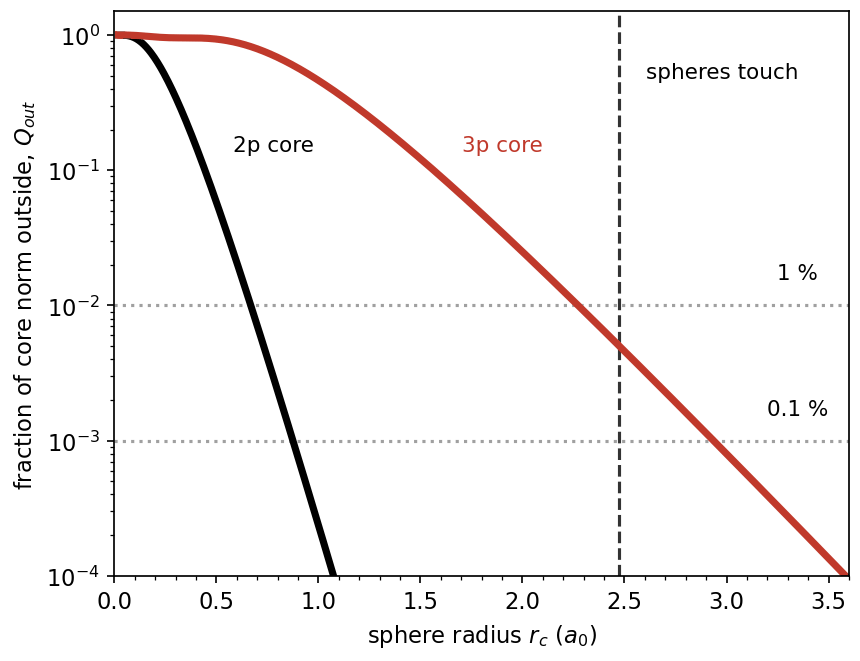

**Claim:** "Any inner shell can be frozen as cleanly as you like. Just make the sphere around the atom bigger."

**Where it fails:** follow the red curve down to the 0.1 % line. It arrives there almost half a Bohr radius ($a_0$) to the right of the dashed line, where the spheres of neighbouring atoms already touch. Since both neighbours' spheres would have to grow, they would interpenetrate by nearly $1\,a_0$, and the method assumes that they don't overlap.

The curves come from a model atom resembling vanadium. A "frozen" shell is copied unchanged from the free atom into the calculation of the solid, and $Q_{out}$ is the fraction of it that sticks out of the sphere.

For 2p the claim works: the black curve is below 0.1 % long before the spheres meet. The difference lies in how tightly the electrons are held. Far out, an orbital fades exponentially, at a rate proportional to the square root of its binding energy. That energy is 520 eV for 2p and 49.5 eV for 3p, so the 3p tail should stretch $\sqrt{520/49.5}\approx3.2$ times as far. Between the two dotted lines, black moves about $0.2\,a_0$ sideways; red should need a little over $0.6\,a_0$. Check it on the axis.

**Choosing the radius:**

- **You accept 1 % outside and want 3p frozen, to save computing time.** Choose $r_c$ between red's crossing of the 1 % line and the dashed line. The window is only about $0.2\,a_0$ wide.
- **You demand 0.1 %.** No permitted radius will do for 3p. Let those six electrons adjust along with the outer ones, and freeze 2p. For 2p, any radius from about $0.9\,a_0$ up to the dashed line meets the target.

The percentage measures leakage, not the error in the final energy, which also depends on how the surroundings change the forces on the shell. If you freeze 3p, test the result against a calculation that leaves it free.